# How the work-function gap between two facets responds to change

## Model and conventions

A metal is modelled as point ions of charge $Ze$, with $e>0$, in a uniform electron density $n$. Under a wide, flat facet the ions lie in planes of spacing $d$. The electron density ends abruptly at $z=0$, half a spacing outside the first plane, and $z$ increases into the metal. Averaged parallel to the surface, each plane is a sheet of charge $e\,nd$ per area, so a larger $d$ means a denser facet.

Let $\varphi(z)$ be the planar average of the potential, set to zero in the vacuum just outside the facet. An electron has electrostatic energy $U=-e\varphi$. The Fermi level lies an energy $\mu$ above the interior mean $\bar U$, and $\mu$ is taken to be a bulk property shared by all facets of one crystal. The work function is then $\Phi=-\bar U-\mu$.

The example is a model of copper: face-centred cubic, with $Z=1$ and an assumed lattice constant of 0.36 nm. All numerical results belong to this model.

## The starting point

> **Predict.** Which facet has the higher work function, (111) or (100)?

Each slice $0<z<d$ is neutral and symmetric about its ion sheet. Between sheets, Poisson's equation reads $\varphi''=en/\varepsilon_0$. Starting from $\varphi=\varphi'=0$ at the cut,

$$\varphi=\frac{enz^2}{2\varepsilon_0},\qquad 0\le z\le d/2 .$$

The sheet changes the slope by $-e\,nd/\varepsilon_0$, which reverses it. The second half of the slice therefore mirrors the first, and every later slice repeats the pattern. The mean energy is

$$\bar U=-\frac{2e}{d}\int_0^{d/2}\varphi\,dz=-D,\qquad D=\frac{e^2nd^2}{24\varepsilon_0}.$$

Thicker slices make a deeper well. Since $\mu$ cancels between facets,

$$\Delta\equiv\Phi_{111}-\Phi_{100}=\frac{e^2n\,(d_{111}^2-d_{100}^2)}{24\varepsilon_0}. \tag{1}$$

For lattice constant $a$ we have $n=4Z/a^3$, $d_{111}=a/\sqrt3$ and $d_{100}=a/2$, so

$$\Delta=\frac{Ze^2}{72\varepsilon_0a},\qquad D_{111}=4\Delta,\qquad D_{100}=3\Delta. \tag{2}$$

The depths are 2.79 eV and 2.09 eV. The denser (111) facet is higher, by $\Delta_0=$ 0.698 eV. Each change below starts afresh from this state.

## Change 1: more electrons per atom

> **Predict.** Raise $Z$ to 2 at fixed $a$. Do you need to know how the Fermi level moves?

You do not, because a change in $\mu$ shifts both work functions equally. Every charge density doubles, and Poisson's equation is linear, so both depths double and the gap widens. Equation (2) gives $\Delta=2\Delta_0=$ 1.40 eV.

## Change 2: compress or warm the crystal

From here on, loads and heating are taken to change the lattice geometry while the slices stay uniform and cut midway. Elasticity is linear, and their effects are calculated to first order in strain.

> **Predict.** Pressure brings the planes closer but raises the electron density. Which effect wins?

The factor $d^2$ scales as $a^2$ and the density as $a^{-3}$. The density wins: $\delta\Delta/\Delta_0=-\delta a/a$. Compression widens the gap and expansion narrows it.

For the size, use copper's compiled room-temperature elastic constants (Blaschke): $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. Define

$$K=C_{11}+2C_{12},\qquad M=C_{11}-C_{12}.$$

Under a hydrostatic pressure $p$, Hooke's law gives $\delta a/a=-p/K$, so

$$\delta\Delta=\Delta_0\,\frac{p}{K}.$$

A pressure of 1 GPa raises the gap by 1.70 meV.

For warming by $\delta T$, keep the ions on the sites of the expanded lattice. Treat the compiled linear expansion coefficient, $\alpha=$ 16.5 ppm/K at 293 K (Kaye and Laby), as constant. Then

$$\delta\Delta=-\Delta_0\,\alpha\,\delta T,$$

and warming by 100 K lowers the gap by 1.15 meV.

## Change 3: pull along the common edge

The direction $[01\bar1]$ lies in both facets, so a tensile stress $\sigma>0$ along it leaves both free of traction.

> **Predict.** Does the gap grow or shrink? Try an elastically isotropic solid first.

Let $L$ be the length along the pull and $\ell$ a transverse length. With equal contraction in all transverse directions, $n\propto1/(L\ell^2)$ and $d\propto\ell$. Hence $\Delta\propto1/L$, and the gap shrinks. A cubic crystal can contract unequally, however. If $d_{100}$ shrinks by a larger fraction than $d_{111}$, equation (1) gains a positive contribution, so the sign depends on the elastic constants.

Let $u_{ij}$ be the strain tensor along the cube axes 1, 2, 3. Planes with unit normal $\mathbf m$ change their spacing by $\delta d/d=m_iu_{ij}m_j$, summed over repeated indices, while $\delta n/n=-\operatorname{tr}u$. Thus

$$\frac{\delta D}{D}=2\,\frac{\delta d}{d}-\operatorname{tr}u. \tag{3}$$

The nonzero stresses are $\sigma_{22}=\sigma_{33}=\sigma/2$ and $\sigma_{23}=\sigma_{32}=-\sigma/2$. Hooke's law gives

$$\operatorname{tr}u=\frac{\sigma}{K},\qquad u_{11}=\frac{\sigma}{3}\left(\frac1K-\frac1M\right),\qquad u_{23}=-\frac{\sigma}{4C_{44}},$$

with $u_{12}=u_{13}=0$. The spacings respond as

$$\frac{\delta d_{100}}{d_{100}}=u_{11},\qquad \frac{\delta d_{111}}{d_{111}}=\frac{\operatorname{tr}u+2u_{23}}{3}=\frac{\sigma}{3}\left(\frac1K-\frac1{2C_{44}}\right).$$

Insert these in (3) and weight the two facets by 4 and 3, as (2) requires:

$$\delta\Delta=\Delta_0\,\sigma\left(\frac2M-\frac{4}{3C_{44}}-\frac1{3K}\right). \tag{4}$$

At $\sigma=$ 100 MPa, $d_{100}$ shrinks by a fraction 6.27 × 10⁻⁴ and $d_{111}$ by the smaller fraction 1.39 × 10⁻⁴. The gap **rises** by 1.68 meV. Setting $C_{44}=M/2$ in (4), the isotropic case, gives instead a fall of 1.04 meV. Elastic anisotropy reverses the sign.

How much anisotropy does the reversal need? The plot shows $\delta\Delta$ from (4) against $A=2C_{44}/M$ at $\sigma=$ 100 MPa, with $C_{44}$ varied and $K$ and $M$ held at copper's values. The curve starts negative for the isotropic solid, $A=1$, and crosses zero at $A=$ 1.36, well below copper's $A=$ 3.21.

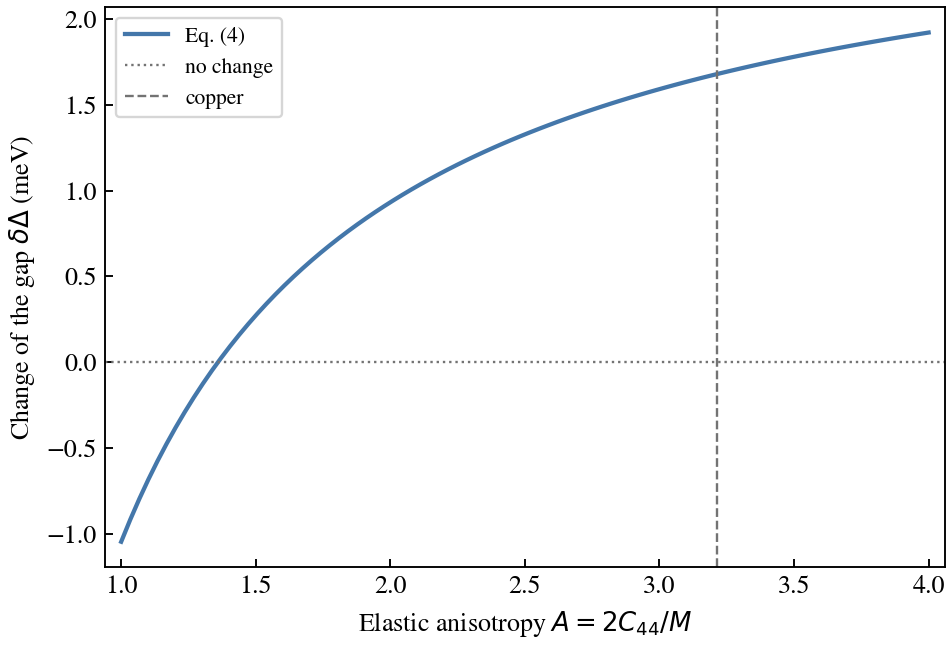

## Change 4: push the first ion plane inward

Now keep the bulk fixed and add a neutral charge rearrangement $\delta\rho(z)$ confined near the surface. Integrating Poisson's equation twice gives

$$\delta\varphi(z)=-\frac1{\varepsilon_0}\int_{-\infty}^{z}(z-z')\,\delta\rho(z')\,dz'.$$

Deeper than the rearrangement, neutrality removes the term proportional to $z$. The interior potential shifts by a constant, and

$$\delta\Phi=\frac{e}{\varepsilon_0}\int z\,\delta\rho(z)\,dz. \tag{5}$$

> **Predict.** Move the first ion plane inward by a fraction $s$ of its spacing, holding the electrons still. Which way does $\Phi$ move? Does the same $s$ on both facets leave the gap unchanged?

Positive charge moves inward, leaving the outer side more negative. An escaping electron must cross this added dipole, so $\Phi$ rises. The denser facet moves more charge over a longer distance, so equal $s$ should widen the gap.

A sheet of charge $e\,nd$ moves by $sd$, and (5) gives

$$\delta\Phi=\frac{e^2nd^2s}{\varepsilon_0}=24sD.$$

For an assumed $s=$ 0.01 the results are:

| Plane moved | $\delta\Delta$ | Value in eV |
|---|---|---|
| (111) alone | $96s\Delta_0$ | 0.670 |
| (100) alone | $-72s\Delta_0$ | −0.503 |
| both | $24s\Delta_0$ | 0.168 |

Moving both outer planes changes the gap 24 times as much as shrinking the whole lattice by the same small fraction. Uniform compression keeps every slice symmetric, whereas the displacement gives the first slice a dipole.

## Change 5: soften the electron edge

> **Predict.** Replace the step by a linear ramp, rising from zero at $z=-w/2$ to $n$ at $z=w/2$. What happens to each work function, and to the gap?

Electrons move outward, so each work function rises. The transferred charge does not involve $d$, so equal ramps should cancel in the gap.

The rearrangement is odd in $z$, with $\delta\rho=en(1/2-z/w)$ for $0<z<w/2$. Equation (5) gives

$$\delta\Phi=\frac{2e^2n}{\varepsilon_0}\int_0^{w/2}z\left(\frac12-\frac zw\right)dz=\frac{e^2nw^2}{24\varepsilon_0}.$$

An assumed width of 0.1 nm raises each work function by 0.646 eV and leaves the gap at $\Delta_0$. With a separate width for each facet, (1) becomes

$$\Delta=\frac{e^2n}{24\varepsilon_0}\left(\frac{a^2}{12}+w_{111}^2-w_{100}^2\right).$$

> **Predict.** Which facet must be softened more to reverse the order?

It is (100), whose work function has to catch up. The same ramp on (100) alone cuts the gap to 0.052 eV. The order reverses when $w_{100}^2-w_{111}^2>a^2/12$, which for a sharp (111) edge means a (100) ramp wider than 0.104 nm.